# Remark on the conclusion drawn from the intercept errors

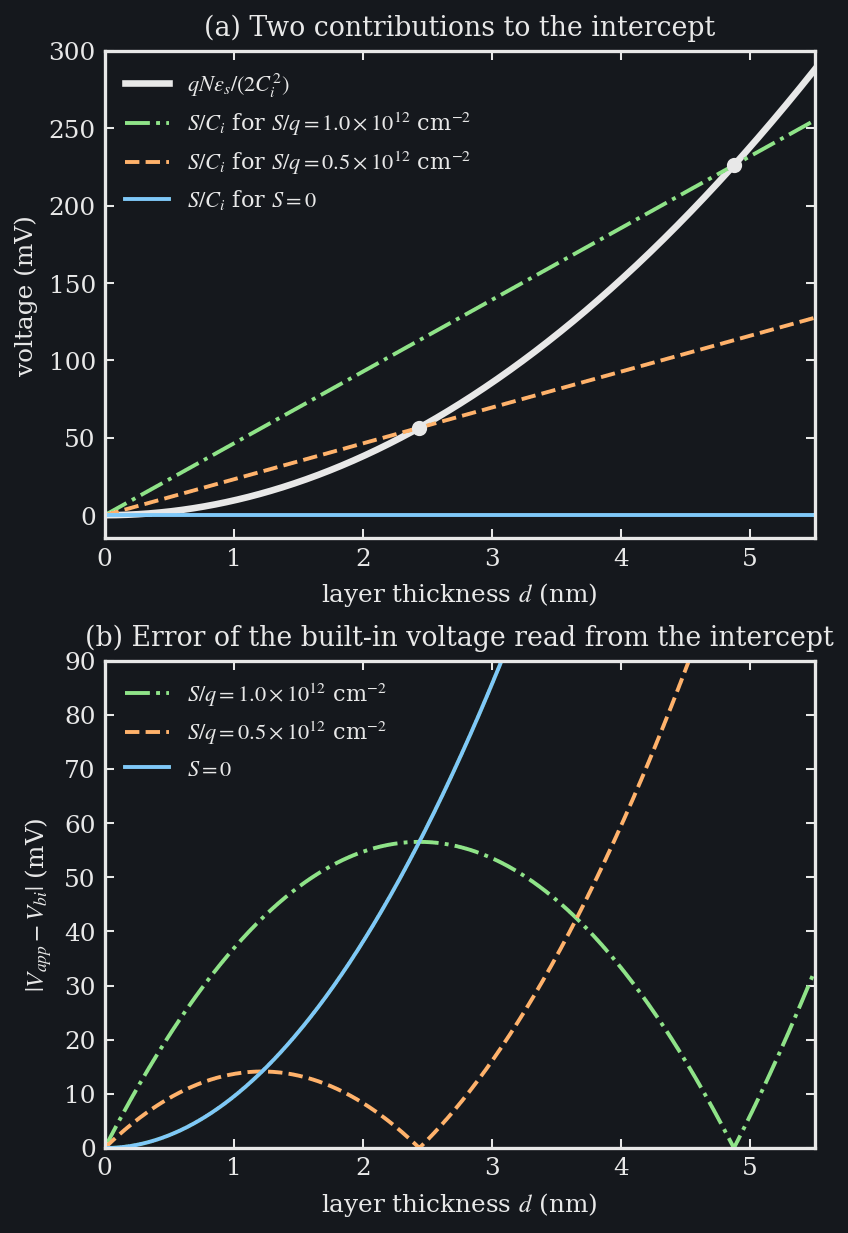

The manuscript concludes that a diode whose insulating layer has the thickness at which the orange curve in (b) returns to zero will yield the correct built-in voltage. The figure alone doesn't support this. It shows what happens if the interface charge is known, and the manuscript gives no measurement of that charge.

The curves come from a model of a metal, a thin insulator and a doped semiconductor in series, with rough typical material values. One plots $1/C^2$ against reverse bias, where $C$ is the capacitance, and extends the straight line to zero. After a small thermal correction, the intercept gives an apparent built-in voltage $V_{app}$. Two terms separate it from the true value $V_{bi}$:

$$V_{app}-V_{bi}=\frac{qN\varepsilon_s}{2C_i^2}-\frac{S}{C_i}$$

Here $q$ is the elementary charge, $N$ the doping density, $\varepsilon_s$ the semiconductor's permittivity, $C_i$ the layer's capacitance per area and $S$ a fixed positive charge per area at the interface between layer and semiconductor.

Each of the three charges gives the smallest error somewhere. In (b), $S=0$ is best for the thinnest layers, up to the blue–orange crossing. The middle charge is best from there to the orange–green crossing, and the largest charge from there to the right edge. Panel (a) shows why: the best case is the coloured line nearest the white curve, and the lead changes where the white curve runs midway between two of them.

Now look directly above the orange zero in (b). The blue and green curves meet there, at a little under 60 mV. Panel (b) hides the sign, but (a) supplies it: at that thickness the white curve lies above blue and below green. The uncharged diode therefore reads too high, and the strongly charged one too low by the same amount.

This sets the accuracy required. At this thickness, a change of $0.5\times10^{12}\ \mathrm{cm^{-2}}$ in $S/q$ moves the reading by about 57 mV. To trust it within 10 mV, the authors must know $S/q$ to about

$$\frac{10}{57}\times0.5\times10^{12}\approx0.09\times10^{12}\ \mathrm{cm^{-2}}$$

The $1/C^2$ line of a single diode can't provide this, because fixed charge shifts the line without changing its slope.

I ask for a series of diodes that differ only in layer thickness $d$, with at least four thicknesses. They should come from one layer, etched back to different thicknesses before the metal is deposited, so that the interface carrying $S$ is made only once. $V_{app}$ should be fitted by a constant, a term in $d$ and a term in $d^2$. The constant is $V_{bi}$, and the linear term gives $S$ once the layer's permittivity is known. Three thicknesses would fix the three coefficients; the fourth tests whether the quadratic form fits. It can't replace the shared interface: a charge that varied linearly with $d$ would hide in the $d^2$ term.